Dear colleague,

The three $2\times2$ matrices of the magnetic moment in a Kramers doublet determine the magnetic axes, the magnitudes of the principal $g$ values and the sign of their product. Your resonance fields give the axes and the magnitudes, and circularly polarised microwaves give the sign. I derive this twice, first from the algebra of the pseudospin and then from the Zeeman eigenstates. I then state what each route assumes and apply the formulas to a model Er$^{3+}$ centre at a site without symmetry.

\section*{Conventions and statement}

Take an ion with an odd number of electrons whose zero-field Hamiltonian commutes with time reversal $\Theta$. Then $\Theta^2=-1$, and by Kramers' theorem an eigenstate $|\psi\rangle$ has an orthogonal partner $\Theta|\psi\rangle$ of the same energy. Let this pair form an isolated level. Let $\mu_a$, $a=1,2,3$, be the Hermitian matrices, within the pair, of the magnetic moment along right-handed orthonormal laboratory axes. To first order in a static field $\mathbf B=B\mathbf n$, with $B>0$ and $|\mathbf n|=1$, the Hamiltonian is $H=-\mathbf B\cdot\boldsymbol\mu$. The moment is odd under time reversal, so its expectation values in the two partners are opposite and
\begin{equation}
\mathrm{Tr}\,\mu_a=0 .
\label{traceless}
\end{equation}

In a chosen orthonormal basis of the doublet the pseudospin is $S_j=\sigma_j/2$, where $\sigma_j$ are the Pauli matrices. With $\mu_B>0$ and repeated indices summed, the matrix $g$ is defined by
\begin{equation}
\mu_a=-\mu_B\,g_{aj}S_j ,\qquad H=\mu_B B_a g_{aj}S_j ,
\label{def}
\end{equation}
so that a free electron has a positive $g$. The first result is that
\begin{equation}
G_{ab}\equiv(gg^{T})_{ab}=\frac{2}{\mu_B^2}\,\mathrm{Tr}(\mu_a\mu_b)
\label{G}
\end{equation}
is independent of the doublet basis. Its eigenvectors, ordered as a right-handed set $x,y,z$, are the magnetic axes, and its eigenvalues are $g_x^2,g_y^2,g_z^2$. The second result is
\begin{equation}
g_xg_yg_z=\frac{4i}{\mu_B^3}\,\mathrm{Tr}(\mu_x\mu_y\mu_z).
\label{triple}
\end{equation}
For a positive product the moment precesses anticlockwise as seen from the tip of $\mathbf B$, and for a negative product clockwise.

\section*{First route: pseudospin algebra}

Every traceless Hermitian $2\times2$ matrix is a real combination of Pauli matrices. By Eq.~\eqref{traceless} the expansion \eqref{def} therefore exists, with real coefficients $g_{aj}=-\mathrm{Tr}(\mu_a\sigma_j)/\mu_B$. The product rule $\sigma_j\sigma_k=\delta_{jk}+i\epsilon_{jkm}\sigma_m$ gives
\begin{equation}
\mathrm{Tr}(S_jS_k)=\tfrac12\delta_{jk},\qquad
\mathrm{Tr}(S_jS_kS_m)=\tfrac{i}{4}\epsilon_{jkm}.
\end{equation}
Inserting Eq.~\eqref{def}, I find $\mathrm{Tr}(\mu_a\mu_b)=\tfrac12\mu_B^2\,g_{aj}g_{bj}$, which is Eq.~\eqref{G}, and
\begin{equation}
\mathrm{Tr}(\mu_1\mu_2\mu_3)
=-\frac{i\mu_B^3}{4}\,\epsilon_{jkm}\,g_{1j}g_{2k}g_{3m}
=-\frac{i\mu_B^3}{4}\det g .
\label{det}
\end{equation}

A unitary change of basis replaces $\mu_a$ by $U^\dagger\mu_aU$. Write $U^\dagger\sigma_jU=R_{jk}\sigma_k$ with real $R$. The transformed matrices obey the same product rule, whose $\delta$ term requires $RR^T=1$ and whose $\epsilon$ term requires $\det R=+1$. Thus $g$ becomes $gR$, while $gg^T$ and $\det g$ stay the same. Conversely, every proper rotation $R$ arises from some $U$, because SU(2) covers SO(3).

The singular value decomposition writes $g$ as a diagonal matrix between two orthogonal ones. If either orthogonal factor is improper, reverse one of its columns and absorb the sign in the diagonal matrix. This gives
\begin{equation}
g=O\,\mathrm{diag}(g_x,g_y,g_z)\,R^T,\qquad \det O=\det R=+1 .
\end{equation}
A change of doublet basis removes $R^T$, and taking the columns of $O$ as spatial axes removes $O$. Since $G=O\,\mathrm{diag}(g_x^2,g_y^2,g_z^2)\,O^T$, these are the magnetic axes. Since $\det g=g_xg_yg_z$, Eq.~\eqref{det} proves Eq.~\eqref{triple} and shows that the triple trace has the same value in every right-handed frame.

A rotation of the pseudospin by $\pi$ about one of its axes reverses two of the three principal values. Their individual signs thus depend on the basis, whereas the sign of the product does not. The matrices $g$ and $-g$ have the same $G$ and opposite determinants, so $G$ leaves that sign open.

For the motion, Heisenberg's equation with $[S_j,S_k]=i\epsilon_{jkm}S_m$ gives
\begin{equation}
\frac{d\langle\mathbf S\rangle}{dt}=\frac{\mu_B}{\hbar}\,(g^T\mathbf B)\times\langle\mathbf S\rangle .
\end{equation}
Let $\det g\neq0$ and put $\mathbf m=\langle\boldsymbol\mu\rangle$, so that $\langle\mathbf S\rangle=-g^TG^{-1}\mathbf m/\mu_B$. The vector identity $(g^T\mathbf v)\times(g^T\mathbf w)=(\det g)\,g^{-1}(\mathbf v\times\mathbf w)$ then eliminates the pseudospin:
\begin{equation}
\frac{d\mathbf m}{dt}=\frac{\mu_B}{\hbar}\,(\det g)\;\mathbf B\times G^{-1}\mathbf m .
\label{motion}
\end{equation}
Split $\mathbf m=\lambda\,G\mathbf n+\mathbf d$ with $\mathbf d\perp\mathbf n$. Equation~\eqref{motion} conserves $\mathbf n\cdot\mathbf m$ and hence $\lambda$, and the part along $G\mathbf n$ drops out of its right side. The moving part obeys
\begin{equation}
\mathbf n\cdot\Big(\mathbf d\times\frac{d\mathbf d}{dt}\Big)
=\frac{\mu_BB}{\hbar}\,(\det g)\;\mathbf d\cdot G^{-1}\mathbf d .
\end{equation}
Because $G^{-1}$ is positive definite, $\mathbf d$ circulates about the field with the sign of $\det g$, whatever the field direction.

\section*{Second route: Zeeman eigenstates and transition amplitudes}

Now I start without a pseudospin and use the traces as definitions:
\begin{equation}
G_{ab}=\frac{2}{\mu_B^2}\,\mathrm{Tr}(\mu_a\mu_b),\qquad
T=\frac{4i}{\mu_B^3}\,\mathrm{Tr}(\mu_1\mu_2\mu_3).
\end{equation}
Both are independent of the doublet basis, since a trace is unchanged by a unitary transformation. By Eq.~\eqref{traceless} the two Zeeman energies are opposite. Call them $\pm\hbar\omega/2$ and define $g_n\ge0$ by $\hbar\omega=g_n\mu_BB$. Equating $\mathrm{Tr}\,H^2=(\hbar\omega)^2/2$ with $B_aB_b\mathrm{Tr}(\mu_a\mu_b)$ gives
\begin{equation}
g_n^2=\mathbf n\cdot G\,\mathbf n .
\label{split}
\end{equation}
The angular dependence of your resonance field therefore measures the real symmetric matrix $G$. Call its right-handed eigenvectors $x,y,z$ and its eigenvalues $\gamma_x^2,\gamma_y^2,\gamma_z^2$, and suppose that all three $\gamma_i$ are positive.

A Hermitian $2\times2$ matrix with opposite eigenvalues squares to a multiple of the unit matrix. This applies to $\mathbf n\cdot\boldsymbol\mu$ for every $\mathbf n$, so each $\mu_a\mu_b+\mu_b\mu_a$ is such a multiple, and its product with $\mu_c$ is traceless. Hence $\mathrm{Tr}(\mu_a\mu_b\mu_c)$ is antisymmetric in $a,b$ and, by cyclic invariance, in all its indices. It is proportional to $\epsilon_{abc}$, and $T$ may be evaluated in any right-handed frame.

Choose axis 3 along the field, and use as basis the upper and lower Zeeman states $|u\rangle$ and $|l\rangle$, in this order. Then
\begin{equation}
\mu_1=\begin{pmatrix}p&X\\X^*&-p\end{pmatrix},\quad
\mu_2=\begin{pmatrix}q&Y\\Y^*&-q\end{pmatrix},\quad
\mu_3=-\frac{g_n\mu_B}{2}\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
with real $p,q$ and complex transition amplitudes $X,Y$. The traces of pairs give
\begin{equation}
p=-\frac{\mu_BG_{13}}{2g_n},\qquad
|X|^2=\frac{\mu_B^2}{4}\Big(G_{11}-\frac{G_{13}^2}{g_n^2}\Big),
\label{amp}
\end{equation}
and the same relations for $q$ and $Y$ with index 2 in place of 1. They also give $\mu_B^2G_{12}=4[pq+\mathrm{Re}(X^*Y)]$. In the triple trace the terms in $pq$ cancel, leaving
\begin{equation}
T=\frac{2ig_n}{\mu_B^2}\,(X^*Y-XY^*)=-\frac{4g_n}{\mu_B^2}\,\mathrm{Im}(X^*Y).
\label{phase}
\end{equation}

Let the axes 1, 2, 3 now be $x,y,z$, so that $G$ is diagonal. Then $p=q=0$, $|X|=\gamma_x\mu_B/2$, $|Y|=\gamma_y\mu_B/2$ and $\mathrm{Re}(X^*Y)=0$. The two amplitudes are in quadrature, and Eq.~\eqref{phase} becomes a statement about their relative sign $s$:
\begin{equation}
Y=-is\,\frac{\gamma_y}{\gamma_x}\,X,\qquad s=\pm1,\qquad T=s\,\gamma_x\gamma_y\gamma_z .
\label{sign}
\end{equation}
The ratio $Y/X$, and with it $s$, is independent of the phases of the two states.

Choose their relative phase so that $X=-\gamma_x\mu_B/2$. The three matrices then take the form \eqref{def} with $g=\mathrm{diag}(\gamma_x,s\gamma_y,\gamma_z)$, for which $gg^T=G$ and $g_xg_yg_z=T$. Any other basis that makes $g$ diagonal in these axes diagonalises $\mu_z$, so it consists of the same two states up to phases and order. In the order $u,l$ one has $g_z>0$ and $Y/X=-ig_y/g_x$; in the opposite order $g_z<0$ and $Y/X=+ig_y/g_x$. In both cases $s$ is the sign of $g_xg_yg_z$, which completes the second proof of Eqs.~\eqref{G} and \eqref{triple}.

For a state with initial amplitudes $c_u,c_l$ in a field along $z$, the transverse moments are $2\,\mathrm{Re}(c_u^*c_lXe^{i\omega t})$ and $2\,\mathrm{Re}(c_u^*c_lYe^{i\omega t})$. Writing $2c_u^*c_lX=Ae^{i\phi}$ and using Eq.~\eqref{sign}, I obtain
\begin{equation}
\langle\mu_x\rangle=A\cos(\omega t+\phi),\qquad
\langle\mu_y\rangle=s\,\frac{\gamma_y}{\gamma_x}\,A\sin(\omega t+\phi).
\end{equation}
The moment traces an ellipse, anticlockwise about the field for $s=+1$.

Return to a general field direction, with axis 3 along it, and apply the resonant microwave field $b(\mathbf e_1\cos\omega t+\eta\,\mathbf e_2\sin\omega t)$. Here $\eta=+1$ means anticlockwise rotation as seen from the tip of $\mathbf B$. The part of the perturbation that drives absorption is $-\tfrac12b(\mu_1+i\eta\mu_2)e^{-i\omega t}$. By Fermi's golden rule the rate $W_\eta$ is proportional to $|X+i\eta Y|^2=|X|^2+|Y|^2-2\eta\,\mathrm{Im}(X^*Y)$. Insert Eqs.~\eqref{amp} and \eqref{phase}, with $G_{11}+G_{22}=\mathrm{Tr}\,G-g_n^2$ and $G_{13}^2+G_{23}^2=\mathbf n\cdot G^2\mathbf n-g_n^4$:
\begin{equation}
|X+i\eta Y|^2=\frac{\mu_B^2}{4}\Big(\mathrm{Tr}\,G-\frac{\mathbf n\cdot G^2\mathbf n}{g_n^2}+\frac{2\eta T}{g_n}\Big).
\end{equation}
The circular dichroism is therefore
\begin{equation}
D\equiv\frac{W_+-W_-}{W_++W_-}
=\frac{2g_n\,g_xg_yg_z}{g_n^2\,\mathrm{Tr}\,G-\mathbf n\cdot G^2\mathbf n}.
\label{D}
\end{equation}
The denominator is a positive multiple of $|X|^2+|Y|^2$, so $D$ has the sign of $g_xg_yg_z$ at every orientation. You can thus read the sign without aligning the field with a magnetic axis. For a field along $z$ the result reduces to
\begin{equation}
W_\eta\propto(\gamma_x+\eta s\gamma_y)^2,\qquad
D=\frac{2s\gamma_x\gamma_y}{\gamma_x^2+\gamma_y^2},
\label{Daxis}
\end{equation}
with cyclic permutations for the other axes. Since $\eta$ is defined relative to $\mathbf B$, reversing the static field at fixed microwave polarisation exchanges the two rates.

\section*{What each route assumes}

Both routes assume an isolated doublet, time-reversal symmetry in zero field, a Zeeman interaction taken to first order, and no coupling to nuclear or other electronic spins. Time reversal enters through Eq.~\eqref{traceless}, and neither route uses a site symmetry. Both need right-handed axes, because exchanging two axes reverses the triple trace. Both use the minus sign in Eq.~\eqref{def}: the opposite convention would reverse the sign in Eq.~\eqref{triple} and leave the motion of the moment unchanged.

The first route rests on the completeness of the Pauli matrices, the correspondence between SU(2) and SO(3), and the singular value decomposition. Its trace formulas need no applied field and hold for singular $g$ as well, where the product vanishes and has no sign. Its statement about precession requires $\det g\neq0$ and evolution in the static field without relaxation.

The second route rests on the two Zeeman eigenstates and constructs the pseudospin at the end. It requires a nonzero splitting to tell the upper state from the lower, and three positive $\gamma_i$ to define $s$. Its dichroism formula further assumes a weak, unsaturating microwave field that rotates in the plane perpendicular to $\mathbf B$, with the same amplitude and line shape for both senses.

\section*{A model erbium centre}

Take a model Er$^{3+}$ dopant at a $C_1$ site in silicon. The host enters through the doublet states alone, so the same procedure serves for a $C_1$ site in Y$_2$SiO$_5$. I assume a pure multiplet with $L=6$, total spin $1.5$ and $J=7.5$, and a spin $g$ factor of 2. The Land\'e factor is then $g_J=6/5$, and $\boldsymbol\mu=-g_J\mu_B\mathbf J$. Let $|M\rangle$ be the eigenstates of $J_3$ in fixed laboratory axes, with Condon--Shortley phases and $\Theta|M\rangle=(-1)^{J-M}|{-M}\rangle$. Symmetry $C_1$ puts no restriction on the amplitudes, and I assume
\begin{equation}
|\psi\rangle\propto w_1|\tfrac{15}{2}\rangle+w_2|\tfrac72\rangle+w_3|\tfrac52\rangle+(1+i)\,w_4|\tfrac32\rangle+w_5|{-\tfrac12}\rangle ,
\end{equation}
with the assumed values $w_1=3$, $w_2=2$, $w_3=1$, $w_4=1$ and $w_5=4$. The numbers below belong to this assumed state and are not properties of either material.

Projecting the moment onto the normalised pair $|\psi\rangle$, $\Theta|\psi\rangle$ and taking the traces gives
\begin{equation}
G=\begin{pmatrix}
60.11&-21.88&10.03\\
-21.88&11.86&3.44\\
10.03&3.44&35.11
\end{pmatrix},\qquad g_xg_yg_z=-69.3.
\end{equation}
The table lists the magnetic axes in laboratory components and the magnitudes $|g_i|$. For a field along each axis it also gives the resonance field $B=h\nu/(|g_i|\mu_B)$ at $\nu=9.5$~GHz and the dichroism from Eq.~\eqref{Daxis}.

\begin{center}
\begin{tabular}{ccccc}
axis & direction & $|g_i|$ & $B$ (mT) & $D$\\ \hline
$x$ & $(-0.376,\ -0.903,\ 0.208)$ & $1.40$ & $484$ & $-0.940$\\
$y$ & $(0.138,\ -0.276,\ -0.951)$ & $5.89$ & $115$ & $-0.325$\\
$z$ & $(0.916,\ -0.329,\ 0.228)$ & $8.39$ & $80.9$ & $-0.451$
\end{tabular}
\end{center}

The product is negative although $g_J$ is positive, so the moment of this doublet precesses in the sense opposite to that of a free electron. With the field along $x$, the clockwise microwave field is absorbed 32.4 times as strongly as the anticlockwise one. A doublet with the same $G$ and a positive product would give you the same resonance fields at every orientation, with these two absorption strengths exchanged.

The dichroism changes in size but stays negative as the field turns through an angle $\theta$ from one magnetic axis to another, as the figure shows from Eq.~\eqref{D} for the model doublet with $|g_x|=1.40$, $|g_y|=5.89$ and $|g_z|=8.39$. It is weakest along $y$ and reaches $-1$ in the $xz$ plane at 9.9 degrees from $x$, where only the clockwise microwave field is absorbed. A positive product would mirror all three curves about $D=0$.

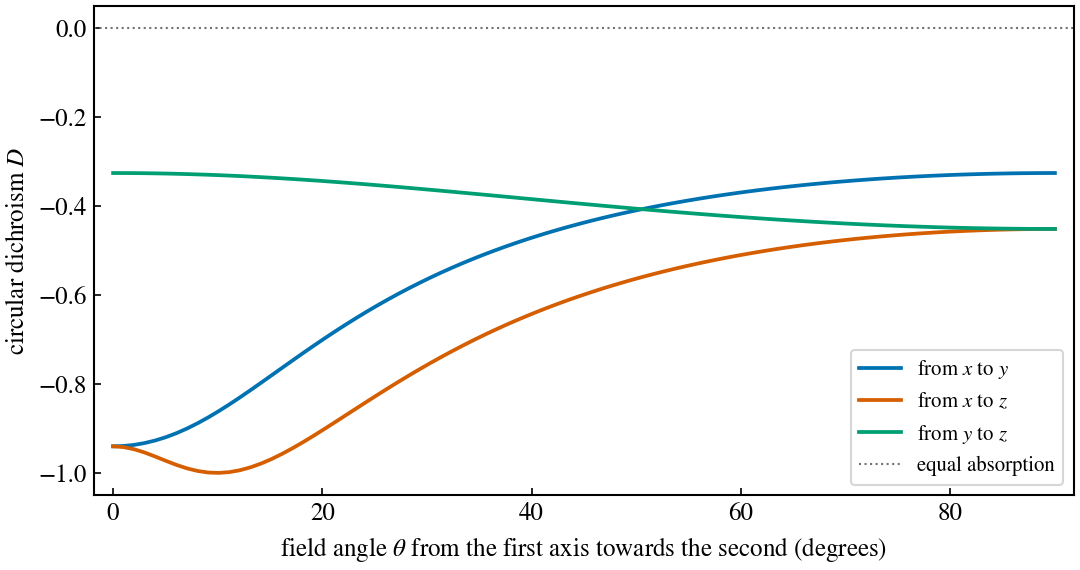

Yours sincerely